# Wafer profile from spindle tilt in rotational grinding

A cup wheel whose rim passes through the wafer's rotation axis leaves a profile fixed by two tilt slopes. This guide derives that profile. At each **Predict** prompt, write down your answer before reading on.

## 1. Premises and conventions

**Axes.** The wafer turns about the $z$ axis, with $z$ pointing out of the wafer towards the wheel. The $x$ axis runs from the wafer axis towards the wheel centre, along the line of centres. The $y$ axis is perpendicular to both, forming a right-handed set. These axes stay fixed in the machine while the wafer turns.

**Wheel.** The cutting rim is a thin, unbroken circle of radius $R_w$. Before tilting it lies in the plane $z=0$, has its centre at $(R_w,0,0)$ and passes through the origin. The wheel spins about its own axis, so the spin carries the rim circle into itself.

**Tilt.** The spindle is tilted about the origin. The rim plane then has slope $A$ along $x$ and slope $B$ along $y$. Both may have either sign, both are small, and heights are kept to first order in them.

**Wafer.** The wafer has radius $a<2R_w$ and is held flat on a flat chuck perpendicular to its rotation axis. Wafer, chuck and wheel are rigid.

**Removal.** The wheel feeds downwards, stops at its final height, and stays there for at least one full wafer revolution. Material above the rim is removed wherever the rim passes. The starting surface lies above the final profile everywhere.

The height $z=0$ is the final height of the rim at the wafer axis. We seek the ground height $z(r)$ at distance $r$ from that axis.

## 2. The height of the tilted rim

**Predict:** to first order, does tilting change the horizontal position of a rim point, its height, or both?

Describe the tilt by the rotation vector $\boldsymbol\omega=(B,-A,0)$. A rim point initially at $\mathbf p=(x,y,0)$ moves to

$$
\mathbf p'=\mathbf p+\boldsymbol\omega\times\mathbf p+\mathbf e ,
$$

where $\mathbf e$ collects the higher-order terms. The cross product is

$$
\boldsymbol\omega\times\mathbf p=(0,\;0,\;Ax+By).
$$

It has no horizontal component. To bound $\mathbf e$, let the rotation grow from zero to its full angle as a parameter runs from 0 to 1. The second derivative of the position with respect to that parameter has magnitude at most $|\boldsymbol\omega|^2|\mathbf p|$, so Taylor's theorem gives

$$
|\mathbf e|\le \tfrac12(A^2+B^2)\,|\mathbf p| .
$$

The horizontal shift is therefore of second order. To first order the rim keeps its circular plan view, and its height is

$$
z_{\rm rim}=Ax+By .
$$

## 3. Where the rim meets a given wafer radius

**Predict:** at how many places does the rim cross a circle of radius $r$ about the wafer axis, for $0<r\le a$?

The crossing points satisfy two equations:

$$
x^2+y^2=r^2,\qquad (x-R_w)^2+y^2=R_w^2 .
$$

Expanding the second gives $x^2+y^2=2R_wx$. Inserting the first gives

$$
x=\frac{r^2}{2R_w}.
$$

Then $y^2=r^2-x^2$ yields

$$
y=\pm r\sqrt{1-\frac{r^2}{4R_w^2}} .
$$

Since $r<2R_w$, the root is real and nonzero. There are two crossings, one on each side of the line of centres. Their rim heights are

$$
z_\pm(r)=\frac{A r^2}{2R_w}\pm B r\sqrt{1-\frac{r^2}{4R_w^2}} .
$$

## 4. Which crossing sets the surface?

**Predict:** the two heights differ when $B\ne0$. Does the wafer keep the upper one, the lower one, or their mean?

During one revolution, every wafer point at radius $r$ passes under both crossings. The higher crossing removes material down to its own height. The lower crossing then removes what remains above its height. The order does not matter: the surface left behind is the lower of the two heights,

$$
z(r)=\min\{z_+(r),z_-(r)\}.
$$

The square root is positive, so the minimum takes the negative sign in front of $|B|$:

$$
\boxed{\,z(r)=\frac{A r^2}{2R_w}-|B|\,r\sqrt{1-\frac{r^2}{4R_w^2}}\,},\qquad 0\le r\le a .
$$

For $B>0$ the final surface is cut by the arc with $y<0$. For $B<0$ it is cut by the arc with $y>0$. Reversing $B$ exchanges the arcs and leaves the profile unchanged.

Because the back face lies on the flat chuck, $z(r)$ is also the local thickness minus the thickness at the centre.

## 5. Reading the two tilts separately

**Predict:** which slope can produce both a dish and a dome by changing sign?

Set $B=0$. The profile becomes $z=Ar^2/(2R_w)$, a paraboloid. With $A>0$ the edge is higher than the centre, which is a dish. With $A<0$ the edge is lower, which is a dome.

Now set $A=0$ with $B\ne0$. The profile starts at zero and is negative for every $0<r\le a$, so the centre is a peak. Differentiating the boxed formula at the centre gives

$$
\left.\frac{dz}{dr}\right|_{r=0}=-|B| .
$$

The nonzero slope is the same in every radial direction, so the peak is a cone tip. Its sign is fixed: no choice of $B$ turns it into a conical pit.

This central slope does not contain $A$. Hence $A$ cannot remove the tip, and a flat profile requires $B=0$. With $B=0$, flatness then requires $A=0$ as well.

## 6. Finding the valley when both tilts act

Take $A>0$ and $B\ne0$. Near the centre the cone term falls with $r$, while the dish term rises.

**Predict:** which term wins there?

Near the centre the cone term is linear in $r$ to leading order and the dish term is quadratic, so the surface first falls. To find where it turns, use the angle $\psi$ subtended at the wheel centre between the wafer axis and the cutting point:

$$
r=2R_w\sin\frac{\psi}{2},\qquad 0\le\psi<\pi .
$$

The two parts of the profile become

$$
\frac{r^2}{2R_w}=2R_w\sin^2\frac{\psi}{2}=R_w(1-\cos\psi),
$$

$$
r\sqrt{1-\frac{r^2}{4R_w^2}}
=2R_w\sin\frac{\psi}{2}\cos\frac{\psi}{2}=R_w\sin\psi .
$$

Therefore

$$
z=R_w\left[A(1-\cos\psi)-|B|\sin\psi\right].
$$

Differentiate and combine the sine and cosine:

$$
\frac{dz}{d\psi}=R_w\left(A\sin\psi-|B|\cos\psi\right)
=R_w\sqrt{A^2+B^2}\,\sin(\psi-\psi_m),
$$

with

$$
\psi_m=\arctan\frac{|B|}{A},\qquad 0<\psi_m<\frac{\pi}{2}.
$$

The derivative is negative for $\psi<\psi_m$ and positive for $\psi_m<\psi<\pi$. There is thus one minimum, at

$$
r_m=2R_w\sin\frac{\psi_m}{2}.
$$

It lies on the wafer if $r_m\le a$. At this angle $\cos\psi_m=A/\sqrt{A^2+B^2}$ and $\sin\psi_m=|B|/\sqrt{A^2+B^2}$, so

$$
z_m=R_w\left(A-\sqrt{A^2+B^2}\right).
$$

This is negative: a ring-shaped valley surrounds the central tip.

## 7. Can a level edge hide a valley?

**Predict:** if $A$ is adjusted until edge and centre have equal height, is the wafer flat?

Let $\psi_a=2\arcsin[a/(2R_w)]$ be the angle at the wafer edge. Setting $z(a)=0$ gives

$$
A(1-\cos\psi_a)=|B|\sin\psi_a .
$$

The half-angle identities turn this into

$$
A=|B|\cot\frac{\psi_a}{2}.
$$

Then $\tan\psi_m=|B|/A=\tan(\psi_a/2)$, so the valley lies at $\psi_m=\psi_a/2$. Inserting this $A$ into $z_m$ gives

$$
z_m=R_w|B|\left(\cot\frac{\psi_a}{2}-\frac{1}{\sin(\psi_a/2)}\right)
=-R_w|B|\tan\frac{\psi_a}{4}.
$$

The wafer is not flat unless $B=0$. Equal heights at centre and edge do not establish flatness.

## 8. Numerical illustration: a GaAs wafer

Consider a GaAs wafer of diameter 100 mm and a wheel of diameter 200 mm. The radii are $a=$ 50 mm and $R_w=$ 100 mm. The tilt slopes are set to $A=$ 6 × 10⁻⁵ and $B=$ 10⁻⁵. No material property of GaAs enters, because the premises are geometric.

**Predict:** is the edge above or below the centre?

At the edge, the dish term contributes

$$
\frac{Aa^2}{2R_w},
$$

which is 750 nm. The cone term contributes

$$
-|B|a\sqrt{1-\frac{a^2}{4R_w^2}},
$$

which is −484 nm. Their sum is 266 nm, so the edge is above the centre.

The valley formulas give $r_m=$ 16.5 mm, which lies inside the wafer, and $z_m=$ −82.8 nm.

| Position | Radius (mm) | Height relative to centre (nm) |
|---|---:|---:|
| Centre | 0 | 0 |
| Valley | 16.5 | −82.8 |
| Edge | 50 | 266 |

The surface falls from the centre to the valley and rises from there to the edge. Since the edge is higher than the centre, the total thickness variation is $z(a)-z_m=$ 349 nm. Reversing the sign of $B$ leaves every entry in the table unchanged.

The radius $r$ runs from the wafer axis to the edge in the plot, which shows the ground profile and its dish and cone terms for fixed $R_w=$ 100 mm, $A=$ 6 × 10⁻⁵ and $B=$ 10⁻⁵. Near the centre the profile follows the falling cone term. It turns at the marked valley radius, and the growing dish term then lifts the edge above the centre.

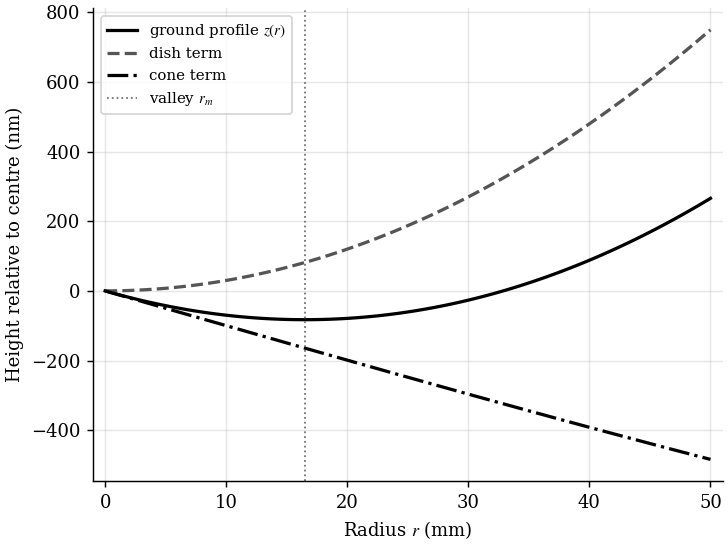

